## A two-layer model of the quarter-wave film resonance

A flat liquid film of thickness $h$ lies on a wafer that vibrates along its normal, $z$. The wafer surface at $z=0$ has the prescribed velocity $u_0\,\mathrm{Re}\,e^{-i\omega t}$, with $u_0>0$. At the top surface, $z=h$, the acoustic pressure is zero. The motion is one-dimensional, linear and lossless. The density is $\rho$, the sound speed is $c$, and $k=\omega/c=2\pi/\lambda$. Complex amplitudes multiply $e^{-i\omega t}$.

### The general statement

Momentum balance and compressibility give

$$-i\omega\rho\,u=-\frac{dp}{dz},\qquad -i\omega\,p=-\rho c^2\frac{du}{dz}.$$

Together they require $p''+k^2p=0$. The condition $p(h)=0$ selects $p=A\sin k(h-z)$, and $u(0)=u_0$ fixes $A$:

$$p(z)=-i\rho c\,u_0\,\frac{\sin k(h-z)}{\cos kh},\qquad u(z)=u_0\,\frac{\cos k(h-z)}{\cos kh}.$$

The pressure amplitude is therefore $\rho c\,u_0\,|\sin k(h-z)/\cos kh|$. Resonance occurs at $\cos kh=0$, or $h=(2n+1)\lambda/4$ with $n=0,1,2,\dots$

### Two layers, two unknowns

Divide the film into two layers of thickness $a=h/2$, with nodes $j=0,1,2$ at $z=ja$. Each layer becomes a spring of stiffness $K=\rho c^2/a$ per unit area. Half of each layer's mass goes to each of its two nodes. The nodes then carry masses $\rho a/2$, $\rho a$ and $\rho a/2$ per unit area, which add up to $\rho h$.

The base velocity is $v_0=u_0$, so $v_1$ and $v_2$ are the unknowns. With $s=(\omega a/c)^2$, Newton's law for the two free nodes reads

$$(2-s)\,v_1-v_2=u_0,\qquad -v_1+\left(1-\tfrac{s}{2}\right)v_2=0.$$

The second equation contains the free surface: no spring acts on node 2 from above.

For $0<s<4$, define $\theta$ between $0$ and $\pi$ by $\cos\theta=1-s/2$, which is equivalent to $\sqrt{s}=2\sin(\theta/2)$. The second equation becomes $v_1=v_2\cos\theta$. The first then gives $u_0=(2\cos^2\theta-1)v_2=v_2\cos2\theta$. Hence, for $\cos2\theta\neq0$,

$$v_1=u_0\,\frac{\cos\theta}{\cos2\theta},\qquad v_2=\frac{u_0}{\cos2\theta}.$$

This is the continuum velocity profile sampled at the nodes, with $ka$ replaced by $\theta$.

### The pressure

Let $P_j$ be the pressure at the plane $z=ja$. This plane halves the mass of the middle node, and the half-masses of the end nodes lie inside the film. At the base the pressure must drive the lower spring and accelerate the half-mass:

$$P_0=\frac{iK}{\omega}(u_0-v_1)-\frac{i\omega\rho a}{2}u_0
=\frac{iK}{\omega}\left(u_0\cos\theta-v_1\right).$$

At the middle node, $P_1$ is the mean of the two spring pressures, $P_1=iK(u_0-v_2)/(2\omega)$. At the top, $P_2=0$. Inserting the velocities and using $K\sin\theta/\omega=\rho c\sin\theta/\sqrt{s}=\rho c\cos(\theta/2)$ gives, for all three nodes,

$$P_j=-i\,\rho c\cos\frac{\theta}{2}\;u_0\,\frac{\sin\big((2-j)\theta\big)}{\cos2\theta}.$$

The form is that of the continuum result. The impedance $\rho c$ is replaced by $\rho c\cos(\theta/2)$.

### The quarter-wave condition

The response diverges when $\cos2\theta=0$, so $\theta=\pi/4$ or $\theta=3\pi/4$. In an endless chain of such layers a travelling wave varies as $e^{\pm i\theta j}$, so its wavelength is $\Lambda=2\pi a/\theta$. With $h=2a$ the two resonances lie at

$$h=\frac{\Lambda}{4}\qquad\text{and}\qquad h=\frac{3\Lambda}{4}.$$

The odd-quarter-wave rule thus holds exactly in the two-layer model, when the wavelength is the model's own. At these points the equations require $u_0=v_2\cos2\theta=0$, which contradicts a nonzero $u_0$. No steady lossless motion then exists.

The frequencies follow from

$$\cos2\theta=1-2s+\frac{s^2}{2}=0,\qquad s=2\mp\sqrt2 .$$

Since $\omega h/c=2\sqrt{s}$, they can be set beside the continuum values $(2n+1)\pi/2$:

| Resonance | Thickness in own wavelengths, both models | $\omega h/c$, two layers | $\omega h/c$, continuum |
|---|---|---|---|
| $n=0$ | 1/4 | 1.531 | 1.571 |
| $n=1$ | 3/4 | 3.696 | 4.712 |

The frequencies are lower in the two-layer model because its dispersion relation is $\omega=(2c/a)\sin(\theta/2)$, which lies below $c\theta/a$ for $\theta>0$.

The plot below shows $\omega h/c$ against the film thickness in each model's own wavelengths, $h/\lambda$ for the continuum and $h/\Lambda$ for the two layers. The vertical lines mark the resonances at 1/4 and 3/4, which are common to both models. The two curves nearly coincide at the first line and are clearly apart at the second, where the two-layer frequency is well below that of the continuum.

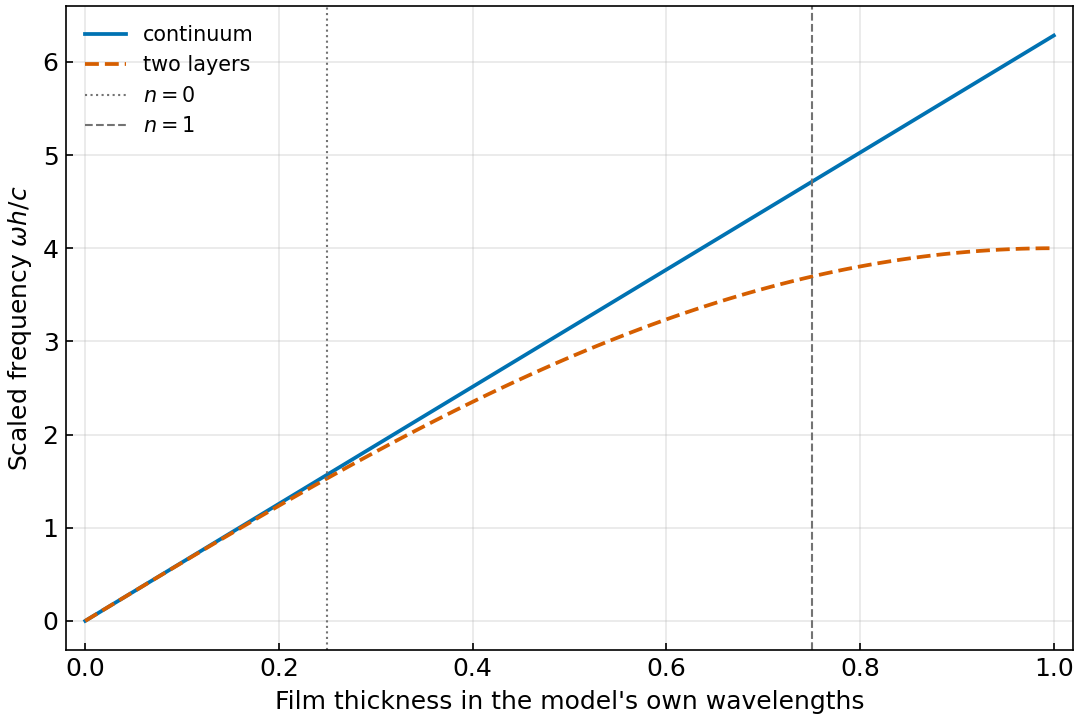

### From two layers to the continuum

For $N$ layers, $a=h/N$, and each interior node obeys $2\cos\theta\,v_j=v_{j-1}+v_{j+1}$. The same end conditions give

$$v_j=u_0\frac{\cos\big((N-j)\theta\big)}{\cos N\theta},\qquad
P_j=-i\rho c\cos\frac{\theta}{2}\,u_0\frac{\sin\big((N-j)\theta\big)}{\cos N\theta},$$

with $\sin(\theta/2)=kh/(2N)$. As $N\to\infty$ at fixed $z=jh/N$, $N\theta\to kh$, $(N-j)\theta\to k(h-z)$ and $\cos(\theta/2)\to1$. The general statement is recovered.

### A thin water film at 430 kHz

Take $h=$ 100 µm and $u_0=$ 0.1 m/s. The model water has an assumed density of 1000 kg/m³ and an assumed sound speed of 1500 m/s. Then $\lambda=$ 3.49 mm, and the first resonant thickness at this frequency is $\lambda/4=$ 872 µm. The film has $kh=$ 0.180, and the ratio of its thickness to the resonant one is 0.115.

Far below resonance, $kh\ll1$, the continuum pressure reduces to

$$p(z)\simeq-i\omega\rho(h-z)u_0 .$$

Since $-i\omega u_0$ is the acceleration amplitude of the wafer, this is the pressure needed to accelerate the liquid above height $z$ as a rigid mass. The three descriptions give these amplitudes:

| Quantity | Rigid mass | Two layers | Continuum |
|---|---|---|---|
| Pressure at $z=0$ (kPa) | 27.018 | 27.295 | 27.314 |
| Pressure at $z=h/2$ (kPa) | 13.509 | 13.703 | 13.712 |
| Top velocity divided by $u_0$ | 1 | 1.0165 | 1.0164 |

The order of the base pressures follows from their expansions in $x=kh$:

$$\frac{|P_0|}{\rho c u_0}=x+\frac{5}{16}x^3+\dots,\qquad
\frac{|p(0)|}{\rho c u_0}=\tan x=x+\frac13x^3+\dots$$

The linear terms agree because the two-layer model keeps the full mass $\rho h$. The cubic terms describe the onset of compression, and their difference gives a leading relative deviation of $x^2/48$. For this film the computed relative deviation at the base is 6.7 × 10⁻⁴. The continuum base pressure is 1.011 times the rigid-mass value, so the load on the wafer is close to that of a rigid film of the same mass.